Dear Marta,

Your carbon calculation in STO-3G can be converged while its potential and kinetic energies still fail to stand in the ratio $-2$. The ratio is governed by one result about stretching all orbitals together. I derive it twice, list what each route assumes, and then put in the numbers for your atom.

\section*{Conventions and result}

I use atomic units: lengths in bohr, energies in hartree. The nucleus is a fixed point charge $Z$ at the origin, and the Hamiltonian is nonrelativistic,
\begin{equation}
\hat H=\hat T+\hat V,\qquad
\hat T=-\frac12\sum_i\nabla_i^2,\qquad
\hat V=-\sum_i\frac{Z}{r_i}+\sum_{i<j}\frac{1}{r_{ij}} .
\label{ham}
\end{equation}
For a normalised determinant $\Phi$ of orthonormal orbitals $\phi_i$, let $T=\langle\Phi|\hat T|\Phi\rangle$ and $V=\langle\Phi|\hat V|\Phi\rangle$. Replace every orbital by
\begin{equation}
\phi_{i,s}(\mathbf r)=s^{3/2}\phi_i(s\mathbf r),\qquad s>0,
\label{scale}
\end{equation}
with the same $s$ for all. A value $s>1$ contracts the atom. The result has two parts.

\emph{Trial determinants.} The energy of the scaled determinant is $E(s)=s^2T+sV$. If $V<0$, its minimum is
\begin{equation}
E(s_*)=-\frac{V^2}{4T}\qquad\mbox{at}\qquad s_*=-\frac{V}{2T}.
\label{result}
\end{equation}

\emph{Stationary determinants.} If $E(s)$ is stationary at $s=1$, then $2T+V=0$ and $E=-T$. This applies to a Hartree--Fock solution whose permitted orbital variations include the scaling.

\section*{First derivation: change of variables}

Substitute $\mathbf u=s\mathbf r$, so that $d\mathbf r=s^{-3}d\mathbf u$. Overlaps are unchanged,
\begin{equation}
\int\phi_{i,s}^*\phi_{j,s}\,d\mathbf r
=s^3\int\phi_i^*(s\mathbf r)\phi_j(s\mathbf r)\,d\mathbf r
=\int\phi_i^*\phi_j\,d\mathbf u ,
\end{equation}
so the scaled orbitals remain orthonormal. The gradient brings out one factor $s$ on each side of the kinetic integral:
\begin{equation}
\frac12\int|\nabla\phi_{i,s}|^2d\mathbf r
=\frac{s^2}{2}\int|\nabla_{\mathbf u}\phi_i(\mathbf u)|^2d\mathbf u .
\end{equation}
In the nuclear attraction $1/r=s/u$, which gives
\begin{equation}
-Z\int\frac{|\phi_{i,s}|^2}{r}\,d\mathbf r
=-sZ\int\frac{|\phi_i(\mathbf u)|^2}{u}\,d\mathbf u .
\end{equation}
Every direct or exchange integral contains four orbitals, two volume elements and one inverse distance. The orbitals give $s^6$, the volume elements $s^{-6}$, and the inverse distance $s$:
\begin{equation}
\int\!\!\int\frac{\phi_{i,s}^*(1)\phi_{k,s}(1)\,\phi_{j,s}^*(2)\phi_{l,s}(2)}{r_{12}}\,d1\,d2
=s\int\!\!\int\frac{\phi_i^*(1)\phi_k(1)\,\phi_j^*(2)\phi_l(2)}{u_{12}}\,d1\,d2 .
\end{equation}
The energy of a determinant is a sum of these three kinds of integral. Hence
\begin{equation}
E(s)=s^2T+sV
=T\left(s+\frac{V}{2T}\right)^2-\frac{V^2}{4T}.
\label{square}
\end{equation}
Since $T>0$, the square cannot lower the energy below the last term. For $V<0$ the square vanishes at the positive value $s_*=-V/(2T)$, which proves (\ref{result}). The gain over the unscaled determinant is
\begin{equation}
E(1)-E(s_*)=T+V+\frac{V^2}{4T}=\frac{(2T+V)^2}{4T}\ge 0 .
\label{gain}
\end{equation}
It vanishes exactly when $2T+V=0$.

Against the quadratic rise of the kinetic energy stands the linear fall of the potential energy as the orbitals contract; the figure shows both, with their sum, for any trial determinant with $V<0$. Energies are in units of $|E(s_*)|=V^2/(4T)$, and the scale factor is in units of $s_*$. The total is lowest at $s=s_*$, where the kinetic energy is 1 and the potential energy $-2$ in these units.

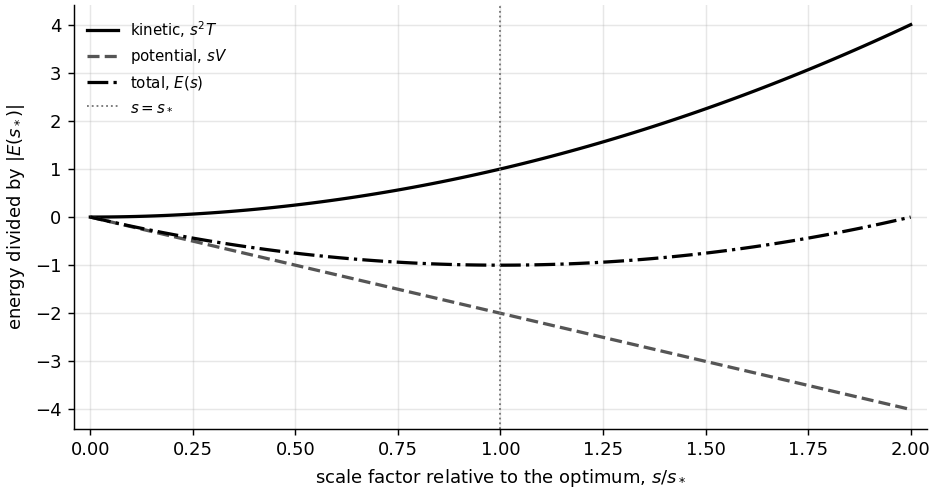

For the stationary case, the parabola (\ref{square}) has its one stationary point at $s=-V/(2T)$. If that point is $s=1$, then $V=-2T$ and $E=T+V=-T$.

\section*{Second derivation: the generator of scaling}

This route performs no scaled integral. It follows the rates of change of $T$ and $V$. Put $s=e^\tau$ and write $\Phi_\tau$ for the scaled determinant. Differentiating (\ref{scale}) for every electron gives
\begin{equation}
\frac{d\Phi_\tau}{d\tau}=\hat G\Phi_\tau,\qquad
\hat G=\sum_i\left(\frac32+\mathbf r_i\cdot\nabla_i\right).
\end{equation}
Integration by parts turns $\mathbf r_i\cdot\nabla_i$ into $-3-\mathbf r_i\cdot\nabla_i$, so $\hat G^\dagger=-\hat G$. The norm is therefore conserved, and for either part $\hat A$ of the Hamiltonian
\begin{equation}
\frac{d}{d\tau}\langle\hat A\rangle
=\langle\hat G\Phi_\tau|\hat A|\Phi_\tau\rangle+\langle\Phi_\tau|\hat A|\hat G\Phi_\tau\rangle
=\langle[\hat A,\hat G]\rangle .
\end{equation}
From $[\nabla^2,\mathbf r\cdot\nabla]=2\nabla^2$ we have $[\hat T,\hat G]=2\hat T$. The potential is homogeneous of degree $-1$ in all electron coordinates together, so Euler's theorem gives
\begin{equation}
[\hat V,\hat G]=-\sum_i\mathbf r_i\cdot(\nabla_i\hat V)=\hat V .
\end{equation}
With $T_\tau$ and $V_\tau$ for the values along the curve,
\begin{equation}
\frac{dT_\tau}{d\tau}=2T_\tau,\qquad
\frac{dV_\tau}{d\tau}=V_\tau,\qquad
\frac{dE_\tau}{d\tau}=2T_\tau+V_\tau .
\label{flow}
\end{equation}
The first two equations integrate to $T_\tau=e^{2\tau}T$ and $V_\tau=e^\tau V$, hence $E=s^2T+sV$ again. If the energy is stationary at $\tau=0$, the third equation reads $2T+V=0$, and $E=-T$ follows.

For a trial determinant with $V<0$, consider two ratios. By (\ref{flow}),
\begin{equation}
\frac{d}{d\tau}\frac{V_\tau}{T_\tau}=-\frac{V_\tau}{T_\tau},\qquad
\frac{d}{d\tau}\frac{V_\tau^2}{T_\tau}
=\frac{2V_\tau^2}{T_\tau}-\frac{2V_\tau^2}{T_\tau}=0 .
\end{equation}
The first ratio is $(V/T)e^{-\tau}$. It rises steadily from $-\infty$ to $0$ and passes $-2$ once, at $e^\tau=-V/(2T)=s_*$. Because $dE_\tau/d\tau=T_\tau(2+V_\tau/T_\tau)$, the energy falls before this point and rises after it, which makes the point the minimum. There $V_*=-2T_*$, so the conserved second ratio equals $4T_*$. Therefore
\begin{equation}
E_*=-T_*=-\frac14\frac{V_*^2}{T_*}=-\frac{V^2}{4T}.
\end{equation}

\section*{What each route assumes}

\emph{Both routes} use the Hamiltonian (\ref{ham}), with a point nucleus at the scaling centre and no external field. Both scale all orbitals by one factor. Both need $V<0$ for the trial-determinant minimum, since otherwise $-V/(2T)$ is not a positive scale factor. Neither requires $\Phi$ to be an eigenfunction of $\hat H$.

\emph{The first route} needs normalisable orbitals with finite kinetic and potential integrals. It uses the kinetic energy in gradient form, which follows from $\hat T$ by an integration by parts with vanishing surface terms.

\emph{The second route} needs more regularity. The function $\hat G\Phi_\tau$ must have finite matrix elements with $\hat T$ and $\hat V$, differentiation under the integral must be allowed, and the surface terms must vanish. Contracted Gaussians meet these demands, because $\mathbf r\cdot\nabla$ turns them into polynomials times Gaussians.

\emph{The virial relation for a converged calculation} needs one further premise: scaling must be among the variations over which the energy was made stationary. Fixed exponents break it. Scaling turns an exponent $b$ into $s^2b$, and for $s\ne1$ no finite set of positive exponents maps onto itself. Gaussians with different exponents are linearly independent, so the scaled $2p$ function leaves the basis, which has one radial $p$ function.

\section*{Your carbon atom}

Take $1s^2\,2s^2\,2p_x\,2p_y$ with parallel $p$ spins. The given STO-3G exponents and coefficients of normalised primitives are

\begin{center}
\begin{tabular}{cccccc}
$a_i$ & $c_i$ ($1s$) & $b_i$ & $d_i$ ($2s$) & $g_i$ ($2p$)\\
\hline
71.616837 & 0.15432897 & 2.9412494 & −0.09996723 & 0.15591627\\
13.045096 & 0.53532814 & 0.6834831 & 0.39951283 & 0.60768372\\
3.5305122 & 0.44463454 & 0.2222899 & 0.70011547 & 0.39195739
\end{tabular}
\end{center}

Both $s$ functions are doubly filled, so mixing them leaves the determinant unchanged. Any replacement of an occupied orbital by an empty one changes the spin projection or the sign under a reflection $x\to-x$, $y\to-y$ or $z\to-z$. Its matrix element with $\hat H$ is zero, and the determinant is stationary within the basis.

Let $P_1$, $P_2$, $P_p$ be the normalised radial functions (orbital radial part times $r$), with $P_2$ made orthogonal to $P_1$. Then
\begin{equation}
T=\int_0^\infty\left(P_1'^2+P_2'^2+P_p'^2+\frac{2P_p^2}{r^2}\right)dr .
\end{equation}
For the potential energy define $f^k_{ab}(q)=\int_0^\infty P_aP_b\,j_k(qr)\,dr$, with $j_k$ the spherical Bessel function, and $n=f^0_{11}+f^0_{22}+f^0_{pp}$. The radial Coulomb kernel is
\begin{equation}
\frac{r_<^k}{r_>^{k+1}}=\frac{2(2k+1)}{\pi}\int_0^\infty j_k(qr)\,j_k(qr')\,dq .
\end{equation}
The angular integrals give a factor $1/3$ for $s$--$p$ exchange, and $-1/5$ for the $k=2$ part of direct minus exchange in the $p_x,p_y$ pair. The factors $2k+1$ cancel these denominators. Summing over all pairs with $Z=6$,
\begin{eqnarray}
V&=&\frac2\pi\int_0^\infty\Big[-12n+2n^2-(f^0_{11})^2-(f^0_{22})^2-2(f^0_{12})^2-(f^0_{pp})^2\nonumber\\
&&\qquad{}-2(f^1_{1p})^2-2(f^1_{2p})^2-(f^2_{pp})^2\Big]dq .
\end{eqnarray}
The integral over $q$ is evaluated by the midpoint rule with a step of 0.55 bohr$^{-1}$. The integrals, with energies in hartree, give

\begin{center}
\begin{tabular}{lr}
$T$ & 37.92456\\
$V$ & -75.12295\\
$E=T+V$ & -37.19839\\
$2T+V$ & 0.72616\\
$-V/T$ & 1.98085\\
$s_*$ & 0.990426\\
$E(s_*)$ & -37.20187
\end{tabular}
\end{center}

The residual $2T+V$ is not zero, although the determinant is stationary in its basis. It measures the slope of the energy along a direction that the fixed exponents forbid. By (\ref{gain}), releasing that one direction lowers the energy by 3.48 millihartree.

To apply the scaling, multiply all six exponents by $s_*^2=$ 0.980944 and keep the coefficients of the normalised primitives. The reflection argument holds in the new basis too, so the scaled determinant is stationary there and also satisfies $2T+V=0$.

With best regards,

Henrik